**Intrinsic isotope effect and exponent shift for H abstraction in a solvent cage**

**1. System and conventions**

Model system: a silicon surface terminated by H, D or T, under a liquid that carries a dissolved radical X• at concentration c. Three separate runs, one isotope L = H, D, T each, same c, initial rates.

Steps at one site:

- X• + L–Si → A, rate constant k₁ (arrival; A = caged pair X• / L–Si)
- A → X• + L–Si, k₂ (escape from the cage)
- A → B, k₃ (abstraction; B = caged pair XL / •Si)
- B → A, k₄ (return)
- B → XL + •Si, k₅ (separation)

Premises for both routes:

- k₁, k₂, k₅ do not depend on L. k₃ and k₄ may.
- Encounters are rare and independent, so the rate per site is k_obs·c, linear in c.
- Either there is no return (k₄ = 0), or the equilibrium constant K = k₃/k₄ is the same for all L.

Notation:

- Intrinsic effect: x = k₃H/k₃D.
- Observed effects: d = k_obs,H/k_obs,D and t = k_obs,H/k_obs,T.
- Commitments, defined for H: C_f = k₃H/k₂ (forward), C_r = k₄H/k₅ (reverse), C = C_f + C_r.
- Observed exponents: e = ln t / ln d (H/T to H/D) and f = ln t / ln(t/d) (H/T to D/T).

Intrinsic exponent s. Premise: the isotopes differ in k₃ through the zero-point energy of one harmonic stretch, which is lost at the transition state. The force constant κ is common, the moving mass is m_L, and the prefactors are equal. At temperature Θ, with ω_L = √(κ/m_L),

ln(k₃H/k₃L) = ħ(ω_H − ω_L)/(2k_BΘ).

This is positive for L = D and T, so x > 1. κ and Θ cancel in the ratio of two such logarithms:

k₃H/k₃T = x^s, s = (m_H^(−½) − m_T^(−½))/(m_H^(−½) − m_D^(−½)).

Masses of 1.00783 amu, 2.01410 amu and 3.01605 amu give s = 1.44. The intrinsic H/T to D/T exponent is s/(s − 1) = 3.26.

**2. Result**

(i) (d − 1)/(t − 1) = (x − 1)/(x^s − 1). This fixes x > 1 uniquely.

(ii) C = (x − d)/(d − 1).

(iii) For C > 0: e > s and f < s/(s − 1).

With k₄ = 0, C is the forward commitment alone.

**3. Route one: steady state and convexity**

Let A and B also denote the mean numbers of these pairs per site. Steady state:

0 = k₁c + k₄B − (k₂ + k₃)A
0 = k₃A − (k₄ + k₅)B

The second line gives A = (k₄ + k₅)B/k₃. Insert this in the first:

k₁c = B·[(k₂ + k₃)(k₄ + k₅) − k₃k₄]/k₃ = B·(k₂k₄ + k₂k₅ + k₃k₅)/k₃.

The rate is k₅B = k_obs·c, hence

k_obs = k₁k₃k₅/(k₂k₄ + k₂k₅ + k₃k₅)

1/k_obs = (1/k₁)·[1 + k₂/k₃ + k₂k₄/(k₃k₅)].

Now put in the isotopes. Write k₃L = k₃H/y_L, with y_H = 1, y_D = x, y_T = x^s. Let E_L = K_H/K_L be the equilibrium isotope effect of the abstraction step. Then k₄L/k₃L = E_L·k₄H/k₃H, and

1/k_obs,L = [k₂/(k₁k₃H)]·(y_L + C_f + E_L·C_r).

Divide by the same expression for H:

k_obs,H/k_obs,L = (y_L + C_f + E_L·C_r)/(1 + C_f + C_r).

Subtract 1:

k_obs,H/k_obs,L − 1 = [y_L − 1 + C_r(E_L − 1)]/(1 + C_f + C_r).

The term C_r(E_L − 1) vanishes if C_r = 0 or E_L = 1. With λ = 1/(1 + C):

d − 1 = λ(x − 1), t − 1 = λ(x^s − 1).

Dividing removes λ and gives (i). Solving the first equation for C gives (ii).

Uniqueness. Let g(x) = (x^s − 1)/(x − 1). Its derivative has the sign of

N(x) = s·x^(s−1)·(x − 1) − (x^s − 1).

N(1) = 0 and N′(x) = s(s − 1)·x^(s−2)·(x − 1) > 0 for x > 1, since s > 1. So N > 0 and g increases, from s at x → 1 without bound. Each measured ratio (t − 1)/(d − 1) above s therefore belongs to one x.

Exponents. Rewrite the two observed effects as weighted means:

d = (1 − λ)·1 + λ·x, t = (1 − λ)·1 + λ·x^s.

For C > 0, 0 < λ < 1. The function y^s is strictly convex for s > 1, so its value at the mean lies below the mean of its values:

d^s < t.

Take logarithms; ln d > 0, so e > s. Finally

f = ln t/(ln t − ln d) = e/(e − 1),

which decreases with e for e > 1. Hence f < s/(s − 1).

Strong-commitment limit: for λ → 0 at fixed x, ln d → λ(x − 1) and ln t → λ(x^s − 1), so e → g(x).

**4. Route two: counting cage histories and integrating a sensitivity**

Follow one encounter from its arrival in A to its end. No pair concentrations are needed.

Let a be the probability that a visit to A ends by abstraction and not by escape. Let b be the probability that a visit to B ends by return and not by separation. Use the odds

ρ = a/(1 − a), σ = b/(1 − b).

First-order competition gives ρ = k₃/k₂ and σ = k₄/k₅.

A history that ends in products crosses A → B, returns n times and crosses again after each return, then separates. Sum over n = 0, 1, 2, …:

P = a(1 − b)·Σ(ab)ⁿ = a(1 − b)/(1 − ab).

Insert a = ρ/(1 + ρ) and b = σ/(1 + σ). The common factor (1 + ρ)(1 + σ) cancels:

P = ρ/(1 + ρ + σ).

Arrivals do not depend on L, so ratios of k_obs are ratios of P.

Isotopic substitution as a continuous change: slow the abstraction by a factor y ≥ 1. With K common to all isotopes, return slows by the same y. So ρ = ρ_H/y and σ = σ_H/y; without return σ = 0 throughout. In both cases, with C = ρ_H + σ_H,

1/P(y) = (y + C)/ρ_H

q(y) = P(1)/P(y) = (y + C)/(1 + C).

Here q(1) = 1, q(x) = d, q(x^s) = t.

Extraction. q is a straight line in y, so the three points (1, 1), (x, d), (x^s, t) are collinear. Equal slopes:

(d − 1)/(x − 1) = (t − 1)/(x^s − 1) = 1/(1 + C).

The first equality is (i). The slope itself gives (ii).

Uniqueness. The chord slope of y^s between 1 and x is the mean of its derivative:

(x^s − 1)/(x − 1) = ∫₀¹ s·[1 + (x − 1)u]^(s−1) du.

For s > 1 the integrand grows with x at every u > 0, without bound, and equals s at x = 1. So the integral takes each value above s at one x > 1.

Exponents. Let z = ln y and define the sensitivity

S(z) = d ln q/dz = e^z/(e^z + C) (here e^z is the exponential function).

It is the fractional drop in k_obs per fractional slowing of the abstraction. For C > 0

dS/dz = S(1 − S) > 0,

so each further slowing counts for more than the one before. Integrate:

ln d = ∫ S dz from 0 to ln x
ln(t/d) = ∫ S dz from ln x to s·ln x
ln t = ∫ S dz from 0 to s·ln x

Since S increases, its mean over the whole range exceeds its mean over the lower part:

ln t/(s·ln x) > ln d/ln x, hence e > s.

Its mean over the upper part exceeds its mean over the whole range:

ln(t/d)/[(s − 1)·ln x] > ln t/(s·ln x), hence f < s/(s − 1).

For C = 0, S = 1 throughout, and both exponents keep their intrinsic values.

**5. What each route assumes**

Shared: the premises of section 1, including x > 1 and the zero-point value of s. The algebra of both routes uses s > 1 and k₃H/k₃T = x^s, whatever the origin of s.

Route one:

- linear rate equations for A and B;
- a steady state of both pairs;
- no condition on E_L until the term C_r(E_L − 1) is dropped.

Route two:

- the outcome of each visit is independent of earlier visits;
- the odds ρ and σ scale as 1/y, which first-order competition supplies;
- every encounter ends, by escape or by separation;
- the condition on return (K common, or σ = 0) enters before the effects are formed, since it makes q linear in y.

**6. Worked case**

Made-up readings: d = 1.40, t = 1.92.

1. (d − 1)/(t − 1) = 0.435. Its inverse, 2.30, lies above s, so a solution exists.
2. Solving (i) numerically: x = 5.03.
3. From (ii): C = 9.07.
4. With k₄ = 0, the fraction of encounters that react is P_H = C/(1 + C) = 0.901. So k_obs,H = 0.901·k₁, and the arrival constant k₁ is its upper limit.
5. Observed exponents: e = 1.94, above 1.44; f = 2.07, below 3.26.

Exponents at this x for other commitments:

C = 0: e = 1.44, f = 3.26
C = 1: e = 1.57, f = 2.76
C = 10: e = 1.96, f = 2.04
C = 100: e = 2.24, f = 1.80
C → ∞: e → 2.30, f → 1.77

The plot below shows both observed exponents against the commitment C, with the intrinsic effect held at x = 5.03 and the intrinsic exponent at s = 1.44. As C grows, e rises from s while f falls from s/(s − 1), and f moves over the wider range. The vertical line marks the worked case, C = 9.07, where the two exponents are close to each other although their intrinsic values are far apart.

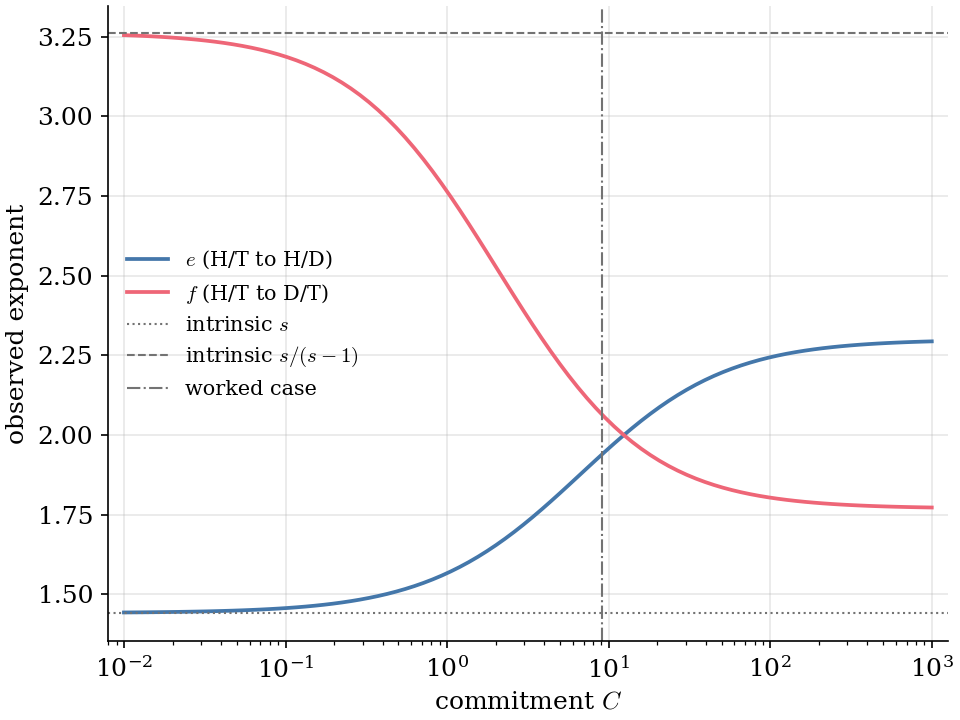

Effect of a reading error: keep d and lower t to 1.90. Then x = 4.72 and C = 8.30. A change of 1.0 % in t has moved x by 6.1 %.

Consistency check on data: C ≥ 0 requires d ≤ x. Readings with d > x contradict the scheme or one of its premises.